# Limiting current of a copper sulfate bath with acid: office hours

**Student.** My damascene bath contains CuSO₄ and some H₂SO₄. At the limiting current the copper concentration at the wafer is zero, so copper arrives as fast as it can diffuse. I would write down $2FDc/\delta$ and stop.

**Lecturer.** That counts diffusion and leaves out the electric field. The field also moves Cu²⁺, and the acid decides how strong it is. Let us fix the model first.

- A flat stagnant film of thickness $\delta$ covers the wafer. The coordinate $y$ runs from the wafer ($y=0$) to the stirred bulk ($y=\delta$). There is no convection inside the film.
- The ions are Cu²⁺ (M), H⁺ (H) and SO₄²⁻ (S). Both CuSO₄ and H₂SO₄ are fully dissociated. Chloride and organic additives are left out of the ion balance.
- Cu²⁺ is the sole reacting ion. The state is steady and isothermal.
- The solution is dilute and ideal, with constant diffusivities and mobilities given by the Nernst–Einstein relation.
- The solution is locally neutral: $2c_M+c_H=2c_S$.

The superscript $b$ marks bulk values and the subscript 0 marks values at the wafer. With electric potential $\Phi$, set $\varphi=F\Phi/RT$ and $\varphi=0$ in the bulk. The flux of ion $k$ in the $+y$ direction is

$$N_k=-D_k\left(\frac{dc_k}{dy}+z_kc_k\frac{d\varphi}{dy}\right).$$

Write $J=-N_M$ for the copper flux toward the wafer and $D$ for the copper diffusivity. The cathodic current density, counted positive, is $i=2FJ$. Your expression is the reference value

$$i_{\rm diff}=\frac{2FDc_M^b}{\delta}.$$

The composition enters through $x=2c_M^b/c_H^b$.

## Problem 1. What do the idle ions do?

*Find $c_H$ and $c_S$ as functions of $\varphi$. Then express all three concentrations through $g=c_H/c_H^b$.*

### Solution

**Student.** Suppose the protons are far more mobile than copper. Then they carry most of the current through the film, and I need their diffusivity.

**Lecturer.** What is their flux at the wafer?

**Student.** Zero, since they don't react there.

**Lecturer.** In a steady state without reactions inside the film, $dN_H/dy=0$. A flux that is zero at the wafer is therefore zero throughout the film. The same holds for sulfate. Set both fluxes to zero and divide each equation by its own diffusivity:

$$\frac{dc_H}{dy}+c_H\frac{d\varphi}{dy}=0,\qquad \frac{dc_S}{dy}-2c_S\frac{d\varphi}{dy}=0.$$

**Student.** So $D_H$ and $D_S$ drop out. Integrating from the bulk gives

$$c_H=c_H^b\,e^{-\varphi},\qquad c_S=c_S^b\,e^{2\varphi}.$$

**Lecturer.** Now use $g=e^{-\varphi}$. Neutrality in the bulk gives $c_S^b=c_M^b+c_H^b/2=\tfrac12c_H^b(1+x)$. Hence

$$c_H=c_H^b\,g,\qquad c_S=\frac{c_H^b}{2}\,\frac{1+x}{g^2}.$$

Local neutrality, $c_M=c_S-c_H/2$, then supplies the copper:

$$c_M=\frac{c_H^b}{2}\left(\frac{1+x}{g^2}-g\right).$$

**Student.** At $g=1$ that is $\tfrac12c_H^b\,x=c_M^b$, as it should be. One variable describes the whole composition.

## Problem 2. Which quantity is linear in the film?

*Show that the total ion concentration $s=c_M+c_H+c_S$ varies linearly with $y$, and relate its slope to the copper flux.*

### Solution

**Student.** I expected the copper profile to be linear. That is how I got $i_{\rm diff}$.

**Lecturer.** The copper flux equation has a second term:

$$\frac{J}{D}=\frac{dc_M}{dy}+2c_M\frac{d\varphi}{dy}.$$

Add to it the two zero-flux equations from Problem 1.

**Student.** You are adding equations for ions with different diffusivities. Is that allowed?

**Lecturer.** The proton and sulfate equations have zero on one side, so each could be divided by its own diffusivity before the addition. The copper equation was divided by $D$. The sum is

$$\frac{J}{D}=\frac{ds}{dy}+\left(2c_M+c_H-2c_S\right)\frac{d\varphi}{dy}.$$

**Student.** The bracket vanishes by neutrality. That leaves

$$\frac{ds}{dy}=\frac{J}{D}.$$

**Lecturer.** And $J$ is the same at every $y$, so $s$ is linear. Across the film,

$$J=\frac{D}{\delta}\left(s^b-s_0\right).$$

The field has disappeared from this relation, but it still acts through the surface composition in $s_0$. Using Problem 1,

$$s=\frac{c_H^b}{2}\left(\frac{2(1+x)}{g^2}+g\right).$$

## Problem 3. Where is the limit?

*Find the current as a function of the surface value $g_0$. Show that it is largest when the surface copper concentration is zero, and find $g_0$ there.*

### Solution

**Lecturer.** Divide $i=2FJ$ by $i_{\rm diff}$ and use $c_M^b=\tfrac12c_H^bx$:

$$\frac{i}{i_{\rm diff}}=\frac{s^b-s_0}{c_M^b}=\frac{1}{x}\left[2(1+x)+1-\frac{2(1+x)}{g_0^2}-g_0\right].$$

**Student.** Why should zero copper be the maximum? Perhaps the field helps most at some intermediate surface concentration.

**Lecturer.** Then the derivative would change sign before the copper runs out. Compute it.

**Student.** I get

$$\frac{d}{dg_0}\left(\frac{i}{i_{\rm diff}}\right)=\frac1x\left[\frac{4(1+x)}{g_0^3}-1\right].$$

**Lecturer.** A surface concentration cannot be negative. From Problem 1, $c_{M,0}\ge0$ means $g_0^3\le1+x$. In that range the bracket is at least $4-1=3$. The current therefore rises with $g_0$ up to the end of the range, which is

$$g_0=u,\qquad u=(1+x)^{1/3}.$$

**Student.** So $c_{H,0}=u\,c_H^b$, and $u>1$. The protons pile up at the wafer although nothing consumes or produces them there?

**Lecturer.** Yes. The potential at the film's inner edge is $\varphi_0=-\ln u$, which is negative. The field pulls protons inward, and their concentration gradient drives them back outward at the same rate. Sulfate is pushed outward by the field and diffuses inward, again with zero net flux.

The potential drop across the film at the limit is

$$\Delta\Phi=\frac{RT}{F}\ln u.$$

## Problem 4. The limiting-current ratio

*Derive $i_{\rm lim}/i_{\rm diff}$ as a function of $x$. Find its limits for much acid and for vanishing acid, and show that it falls as acid is added at fixed copper concentration.*

### Solution

**Student.** I put $g_0=u$ into the current. Since $1+x=u^3$, the last two terms are $-2u-u=-3u$. The first two add up to $2x+3$. So

$$\boxed{\frac{i_{\rm lim}}{i_{\rm diff}}=2+\frac3x\left[1-(1+x)^{1/3}\right]}$$

**Lecturer.** To read off the trend, write $x=u^3-1=(u-1)(u^2+u+1)$. The factor $u-1$ cancels:

$$\frac{i_{\rm lim}}{i_{\rm diff}}=2-\frac{3}{1+u+u^2}.$$

Adding acid at fixed $c_M^b$ lowers $x$ and therefore $u$. The fraction grows and the ratio falls. For much acid, $u\to1$ and the ratio tends to 1. For vanishing acid, $u\to\infty$ and it tends to 2.

**Student.** That troubles me. Acid adds ions, ions make the solution conduct, and a better conductor should pass more current.

**Lecturer.** At the limit the current equals the supply of copper ions to the wafer. Their supply by the field goes with the potential drop in the film, $(RT/F)\ln u$. Less $u$ means less drop, and less help for the copper.

**Student.** How does the ratio leave the value 1 when there is a lot of acid?

**Lecturer.** Expand the cube root for small $x$: $(1+x)^{1/3}=1+x/3-x^2/9+\dots$ This gives

$$\frac{i_{\rm lim}}{i_{\rm diff}}=1+\frac x3+O(x^2).$$

**Student.** And the other end? With no acid at all, $c_H^b=0$, and both $g$ and $x$ are meaningless. I don't trust a limit taken there.

**Lecturer.** Then treat pure CuSO₄ separately. Problem 2 still holds with $c_H=0$. Neutrality gives $c_M=c_S$, so $s=2c_M$ and

$$J=\frac{2D}{\delta}\left(c_M^b-c_{M,0}\right).$$

For $c_{M,0}\to0$ the current tends to $2\,i_{\rm diff}$, in agreement with the limit. Since $c_S=c_S^b e^{2\varphi}$ must also go to zero at the wafer, the potential drop grows without bound. With acid present it stays finite, because sulfate remains there to balance the protons.

**Student.** Would Na⁺ in place of H⁺ change the ratio?

**Lecturer.** The derivation used the charge $+1$ and the zero flux of that ion. Its diffusivity cancelled. A fully dissociated sodium sulfate under the same premises gives the same formula, with $c_{\rm Na}$ in place of $c_H$.

## Problem 5. How can migration help where there is no copper?

*At the limit the migration flux vanishes at the wafer, because $c_{M,0}=0$. Reconcile this with a limiting current above $i_{\rm diff}$.*

### Solution

**Student.** This is my strongest objection. At $y=0$ the term $2c_M\,d\varphi/dy$ is zero. All the copper arrives there by diffusion. So the limiting current is the diffusion current.

**Lecturer.** Your second sentence and your third are right. The last one assumes that the slope at the wafer is $c_M^b/\delta$. The copper flux equation at $y=0$ says instead

$$\left.\frac{dc_M}{dy}\right|_0=\frac JD=\frac{i_{\rm lim}}{i_{\rm diff}}\,\frac{c_M^b}{\delta}.$$

The profile is steeper at the wafer than the straight line.

**Student.** Then it has to flatten farther out.

**Lecturer.** It does. With $w=(1+x)/g^3$, the expressions for $c_M$ and $s$ give

$$\frac{dc_M}{ds}=\frac{2w+1}{4w-1}.$$

From the wafer to the bulk, $g$ falls from $u$ to 1 and $w$ rises from 1 to $1+x$. The derivative of this quotient with respect to $w$ is $-6/(4w-1)^2$, so the quotient decreases outward. Because $s$ is linear in $y$, the slope $dc_M/dy$ decreases outward too. The copper profile is concave and lies above the straight line between its end values.

**Student.** Can I still say how much of the current is due to migration?

**Lecturer.** As an average over the film, yes. Integrate the copper flux equation from $0$ to $\delta$, with $d\varphi=-dg/g$:

$$\frac{J\delta}{D}=c_M^b+2\int_1^u\frac{c_M}{g}\,dg.$$

The first term is the averaged diffusion, and it corresponds to $i_{\rm diff}$. The second is the averaged migration. Dividing by $c_M^b$,

$$\frac{i_{\rm lim}}{i_{\rm diff}}=1+\frac2x\int_1^u\left(\frac{1+x}{g^3}-1\right)dg.$$

**Student.** The integral is $\tfrac12(1+x)(1-u^{-2})-(u-1)$. With $1+x=u^3$ this becomes $\tfrac12(x+3-3u)$. The ratio is $1+(x+3-3u)/x$, which is the boxed result again.

**Lecturer.** So the film average of the migration current is $i_{\rm lim}-i_{\rm diff}$, even though the local migration current at the wafer is zero.

## Problem 6. The low-acid damascene bath

*A model bath contains 600 mol m⁻³ CuSO₄ and 100 mol m⁻³ H₂SO₄ at 298 K. Take an assumed copper diffusivity of 5 × 10⁻¹⁰ m² s⁻¹ and an assumed film thickness of 20 µm.*

*(a) Find the limiting current density and the film's potential drop.*

*(b) Compare with 10 and 1000 mol m⁻³ of acid at the same copper concentration, diffusivity and film thickness.*

*(c) How much acid may the bath contain if the limiting current is to stay at or above 1.4 times $i_{\rm diff}$?*

### Solution

**Student.** For (a), I start with $x=2c_M^b/c_H^b$ and put in the acid concentration for $c_H^b$.

**Lecturer.** Check the protons. Full dissociation is a premise, so each H₂SO₄ gives two H⁺.

**Student.** Then $c_H^b=2c_{\rm acid}$, and the twos cancel:

$$x=\frac{c_M^b}{c_{\rm acid}}.$$

That gives $x=$ 6 and $u=$ 1.913. The ratio is $i_{\rm lim}/i_{\rm diff}=$ 1.54.

**Lecturer.** And the current densities?

**Student.** The diffusion value is $i_{\rm diff}=$ 0.289 A cm⁻². Multiplied by the ratio, $i_{\rm lim}=$ 0.447 A cm⁻². The potential drop is $(RT/F)\ln u=$ 16.7 mV.

**Lecturer.** Both current densities rest on the assumed $D$ and $\delta$. The ratio rests on the composition and on the premises of the model. What share of the film-averaged copper flux is migration?

**Student.** From Problem 5 it is $1-i_{\rm diff}/i_{\rm lim}$, or 35.2 percent. The proton concentration rises from 200 mol m⁻³ in the bulk to 383 mol m⁻³ at the wafer.

**Lecturer.** Test the shape of the profile at mid-film as well. Since $s$ is linear, $g$ at $y=\delta/2$ solves

$$\frac{2(1+x)}{g^2}+g=\frac{(2x+3)+3u}{2}.$$

**Student.** The root between 1 and $u$ is $g=$ 1.238. The copper concentration there is 0.555 of its bulk value. That is above one half, as the concave profile requires.

**Lecturer.** Now (b).

**Student.** With the same formulas I get this table.

| H₂SO₄ (mol m⁻³) | $x$ | $i_{\rm lim}/i_{\rm diff}$ | $i_{\rm lim}$ (A cm⁻²) | $\Delta\Phi$ (mV) |
|---|---|---|---|---|
| 10 | 60 | 1.85 | 0.536 | 35.2 |
| 100 | 6 | 1.54 | 0.447 | 16.7 |
| 1000 | 0.600 | 1.15 | 0.333 | 4.02 |

Going from 100 to 1000 mol m⁻³ of acid costs 25.4 percent of the limiting current, with the copper concentration unchanged.

**Lecturer.** For (c), you need the formula backwards.

**Student.** With a cube root in it? I would have to solve it numerically.

**Lecturer.** Use the second form from Problem 4. Call the required ratio $\rho$, with $1<\rho<2$. Then $1+u+u^2=3/(2-\rho)$ is quadratic in $u$, and its positive root is

$$u=\frac12\left(-1+\sqrt{\frac{12}{2-\rho}-3}\right).$$

The acid concentration follows from $c_{\rm acid}=c_M^b/(u^3-1)$.

**Student.** For $\rho=$ 1.4 I find $u=$ 1.562 and $x=$ 2.81. The acid concentration is 214 mol m⁻³. Is that a ceiling or a floor?

**Lecturer.** Problem 4 settles it: the ratio falls as acid is added at fixed copper concentration.

The plot below shows this ratio against the acid concentration, with CuSO₄ held at 600 mol m⁻³. It falls from near 2 at low acid toward 1 at high acid, and it crosses the required value of 1.4 at your 214 mol m⁻³.

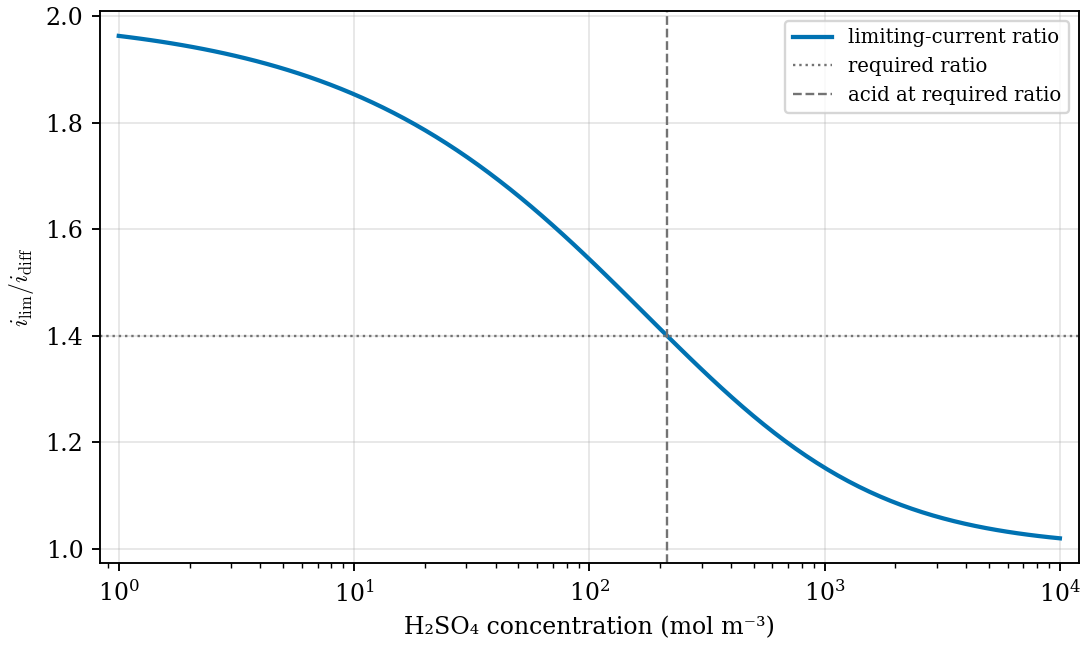

**Student.** Then it is a ceiling. The bath at 100 mol m⁻³ lies below it and meets the requirement, while the one at 1000 mol m⁻³ does not.